\section*{Problem}

An infinite tight-binding chain has zero on-site energies and two bond strengths $t_A,t_B>0$ that follow the Fibonacci words
\begin{equation}
S_0=B,\qquad S_1=A,\qquad S_{n+1}=S_nS_{n-1}.
\end{equation}
Derive the recursion of the half-traces, its invariant $I$, and the scaling of the integrated density of states at the band centre. Evaluate the exponent for $t_A/t_B=2$.

\textbf{Conventions.} Energies are pure numbers, measured in a fixed unit. The bond $t_j$ joins sites $j-1$ and $j$. The word $S_n$ has $F_n$ letters, so $F_0=F_1=1$ and $F_{n+1}=F_n+F_{n-1}$. With $\tau=(1+\sqrt5)/2$ this gives
\begin{equation}
F_n=\frac{\tau^{n+1}-(-1/\tau)^{n+1}}{\sqrt5}. \label{fib}
\end{equation}
$N_n(E)$ is the number of states per site below $E$ in the periodic chain with unit cell $S_n$. The band-centre exponent $a$ describes how $N_n-\frac12$ at the edge of the central band scales with the energy of that edge as $n$ grows. The notation $f\asymp g$ means that $f/g$ stays between two positive constants.

\section*{Solution}

\subsection*{(a) Trace map}

The Schr\"odinger equation is $t_{j+1}\psi_{j+1}+t_j\psi_{j-1}=E\psi_j$. For $\Phi_j=(\psi_j,\;t_j\psi_{j-1})^{T}$ it reads
\begin{equation}
\Phi_{j+1}=T(t_{j+1})\Phi_j,\qquad
T(t)=\begin{pmatrix}E/t&-1/t\\ t&0\end{pmatrix},\qquad \det T=1 .
\end{equation}
Let $M_n$ be the transfer matrix of $S_n$. Later letters multiply from the left, so
\begin{equation}
M_0=T(t_B),\quad M_1=T(t_A),\quad M_{n+1}=M_{n-1}M_n .
\end{equation}
Define $x_n=\frac12\operatorname{tr}M_n$. From $M_n=M_{n-2}M_{n-1}$ follows $M_{n-2}=M_nM_{n-1}^{-1}$. The Cayley--Hamilton theorem for a $2\times2$ matrix of unit determinant gives $M_{n-1}^{-1}=2x_{n-1}\mathbf 1-M_{n-1}$. Taking the trace,
\begin{equation}
2x_{n-2}=4x_nx_{n-1}-\operatorname{tr}(M_nM_{n-1})=4x_nx_{n-1}-2x_{n+1},
\end{equation}
and therefore
\begin{equation}
x_{n+1}=2x_nx_{n-1}-x_{n-2}\qquad(n\ge2). \label{map}
\end{equation}
Direct multiplication supplies the starting values
\begin{equation}
x_0=\frac{E}{2t_B},\qquad x_1=\frac{E}{2t_A},\qquad
x_2=\frac{E^2-t_A^2-t_B^2}{2t_At_B}. \label{start}
\end{equation}

\subsection*{(b) Invariant}

Let
\begin{equation}
I=x^2+y^2+z^2-2xyz-1,\qquad (x,y,z)=(x_n,x_{n-1},x_{n-2}).
\end{equation}
At fixed $x,y$ this is a quadratic in $z$ with the $z$-dependent part $z(z-2xy)$. The replacement $z\to2xy-z$ leaves that part unchanged. By \eqref{map} the replacement turns $x_{n-2}$ into $x_{n+1}$, and $I$ is symmetric in its arguments, so $I$ does not depend on $n$.

Insert \eqref{start} with $s=t_A^2+t_B^2$ and $p=t_At_B$:
\begin{equation}
I=\frac{E^2s+(E^2-s)^2-E^2(E^2-s)}{4p^2}-1=\frac{s^2-4p^2}{4p^2}
=\frac14\left(\frac{t_A}{t_B}-\frac{t_B}{t_A}\right)^2 . \label{inv}
\end{equation}

If instead all bonds equal $t$ and the site energies $\varepsilon_A,\varepsilon_B$ follow the words, the site matrix is $\begin{pmatrix}(E-\varepsilon)/t&-1\\1&0\end{pmatrix}$. With $x=(E-\varepsilon_A)/2t$ and $y=(E-\varepsilon_B)/2t$ the third half-trace is $2xy-1$. Then $I=(x-y)^2=(\varepsilon_A-\varepsilon_B)^2/4t^2$. The rest of the solution concerns the hopping model.

\subsection*{(c) Six-cycle at $E=0$ and its growth rate}

Put $c=s/2p$, so that $c^2=1+I$ by \eqref{inv}. At $E=0$, \eqref{start} and \eqref{map} give
\begin{equation}
(x_0,x_1,\dots)=(0,\,0,\,-c,\,0,\,0,\,c,\,0,\,0,\,-c,\dots),
\end{equation}
which has period six. Let $d_n=dx_n/dE$ at $E=0$. Differentiating \eqref{map},
\begin{equation}
d_{n+1}=2x_nd_{n-1}+2x_{n-1}d_n-d_{n-2},\qquad
d_0=\frac1{2t_B},\quad d_1=\frac1{2t_A},\quad d_2=0 .
\end{equation}
Write $\xi=x_{3m+2}=\mp c$, with the upper sign for even $m$. Since $x_{3m}=x_{3m+1}=0$, three steps give $d_{3m+5}=-d_{3m+2}=0$ and
\begin{align}
d_{3m+3}&=2\xi d_{3m+1}-d_{3m},\\
d_{3m+4}&=2\xi d_{3m+3}-d_{3m+1}=(4\xi^2-1)d_{3m+1}-2\xi d_{3m}.
\end{align}
For $m=0$ both $d_0$ and $d_1$ are positive and $\xi=-c$, so $d_3<0<d_4$. For $m=1$, $\xi=c$ and both results are positive again. The signs then repeat, and in each step the terms add in magnitude:
\begin{equation}
\begin{pmatrix}|d_{3m+3}|\\|d_{3m+4}|\end{pmatrix}
=P\begin{pmatrix}|d_{3m}|\\|d_{3m+1}|\end{pmatrix},\qquad
P=\begin{pmatrix}1&2c\\2c&4c^2-1\end{pmatrix}. \label{P}
\end{equation}
Here $\operatorname{tr}P=4c^2$ and $\det P=-1$. The eigenvalues are $\lambda$ and $-1/\lambda$ with
\begin{equation}
\lambda=2(1+I)+\sqrt{1+4(1+I)^2}>1 . \label{lam}
\end{equation}
The eigenvector of $\lambda$ is $(2c,\lambda-1)^T$, with positive components. The starting vector $(d_0,d_1)^T$ is positive too, so its projection on this eigenvector is nonzero. Hence
\begin{equation}
|d_n|\asymp\lambda^{m}\qquad (n=3m\ \text{or}\ n=3m+1). \label{growth}
\end{equation}
Six steps of the trace map multiply the slopes asymptotically by $\lambda^2$.

\subsection*{(d) Central band of the periodic chain}

Take $n=3m$ or $3m+1$. By \eqref{start} and \eqref{map}, $x_n$ is an odd polynomial in $E$. Its degree is $F_n$, because the leading term of $\operatorname{tr}M_n$ is $E^{F_n}$ divided by the product of the bonds.

\textit{Real roots.} Suppose $x_n(E)=\cos\kappa$ with real $\kappa$ and possibly complex $E$. Since $\det M_n=1$, $M_n$ has the eigenvalue $e^{i\kappa}$, and its eigenvector generates a nonzero Bloch solution. Thus $E$ is an eigenvalue of the Hermitian matrix of one cell with phase $\kappa$, and $E$ is real.

\textit{State count.} Where $|x_n|<1$, the derivative $x_n'$ cannot vanish, because some neighbouring level $\cos\kappa$ would then have non-real roots. Each level in $(-1,1)$ therefore has $F_n$ distinct roots, one in each of $F_n$ bands on which $x_n$ is monotonic. The allowed $\kappa$ are uniformly distributed, so each band holds $1/F_n$ states per site. Since $x_n$ is odd, the central band is $(-E_n,E_n)$, where $E_n$ is the smallest positive energy with $|x_n|=1$. The interval $(0,E_n)$ covers half of the range of $\kappa$, so
\begin{equation}
N_n(0)=\tfrac12,\qquad N_n(E_n)-\tfrac12=\frac1{2F_n}. \label{count}
\end{equation}

\textit{Band edge.} Set $u=(d_nE)^2$. All roots are real, so
\begin{equation}
1-x_n^2=\prod_j\left(1-\frac u{\eta_j}\right),\qquad
x_n^2=u\prod_j\left(1-\frac u{\rho_j}\right)^2,\qquad \eta_j,\rho_j>0 .
\end{equation}
The smallest $\eta_j$ is $(d_nE_n)^2$. Let $a_k=\sum_j\eta_j^{-k}$ and $b_k=\sum_j\rho_j^{-k}$. Expanding the logarithms of the products near $u=0$ gives
\begin{equation}
1-e^{-a_1u-a_2u^2/2-a_3u^3/3-\dots}=u\,e^{-2b_1u-b_2u^2-\dots}.
\end{equation}
The coefficients of $u$, $u^2$ and $u^3$ yield
\begin{equation}
a_1=1,\qquad \frac{a_2-1}2=-2b_1,\qquad
\frac{a_3}3-\frac{a_2}2+\frac16=2b_1^2-b_2 .
\end{equation}
Eliminating $b_1$,
\begin{equation}
b_2=\frac{a_2^2}8+\frac{a_2}4-\frac{a_3}3-\frac1{24}.
\end{equation}
Because $b_2\ge0$ and $a_3>0$, $(a_2+1)^2>4/3$. Moreover $a_2\le a_1/(d_nE_n)^2=1/(d_nE_n)^2$, and $a_1=1$ requires $(d_nE_n)^2\ge1$. Together,
\begin{equation}
1\le|d_n|E_n<\left(\frac2{\sqrt3}-1\right)^{-1/2}. \label{bound}
\end{equation}

\subsection*{(e) Exponent}

From \eqref{growth} and \eqref{bound}, $E_n\asymp\lambda^{-m}$. From \eqref{fib} and \eqref{count}, $N_n(E_n)-\frac12\asymp\tau^{-3m}$. Since $\tau^{-3m}=(\lambda^{-m})^{3\ln\tau/\ln\lambda}$, and the spectrum is symmetric about $E=0$,
\begin{equation}
\left|N_n(\pm E_n)-\tfrac12\right|\asymp E_n^{\,a},\qquad
a=\frac{3\ln\tau}{\ln\!\left[\sqrt{1+4(1+I)^2}+2(1+I)\right]} . \label{result}
\end{equation}
This is the band-centre law $|N-\frac12|\sim|E|^a$, taken along the central band edges of the periodic chains. For $t_A=t_B$, $I=0$ and $\lambda=2+\sqrt5=\tau^3$, so $a=1$. Since $\lambda$ increases with $I$, $a<1$ whenever $t_A\ne t_B$.

The band-centre exponent $a$ from \eqref{result} is plotted against the bond ratio $t_A/t_B$, the only parameter on which it depends. It has its maximum $a=1$ at equal bonds and falls off symmetrically on the logarithmic axis, because exchanging $t_A$ and $t_B$ leaves $I$ unchanged. The vertical line marks the ratio $t_A/t_B=2$ of the problem.

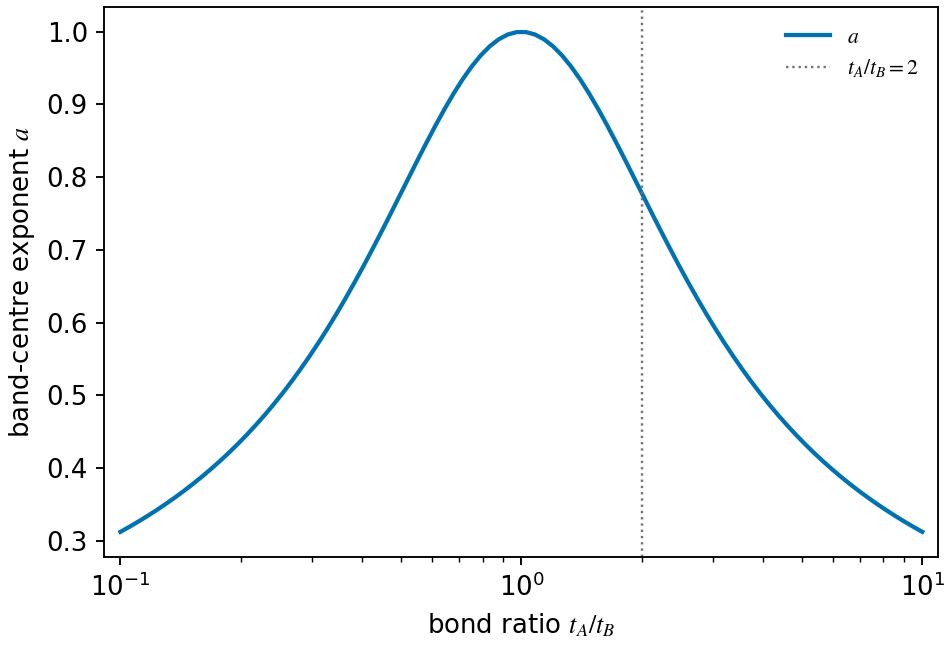

\subsection*{(f) Numerical illustration: $t_A/t_B=2$}

Take $t_B$ as the unit of energy. Equations \eqref{inv}, \eqref{lam} and \eqref{result} give
\begin{equation}
I=0.5625,\qquad \lambda=6.406,\qquad a=0.7773.
\end{equation}
As a check, iterate \eqref{map} and solve $x_n(E_n)=1$ for $n=6$ and $n=12$, where $d_n>0$. The cells have $F_6=13$ and $F_{12}=233$ sites, and the smallest positive roots are $E_6=0.1464$ and $E_{12}=0.00357$. The exponent between these two points is
\begin{equation}
\frac{\ln(F_{12}/F_6)}{\ln(E_6/E_{12})}=0.7771,
\end{equation}
which agrees with $a$ to within one part in a thousand. For this model chain the band-centre exponent is thus $a=0.777$.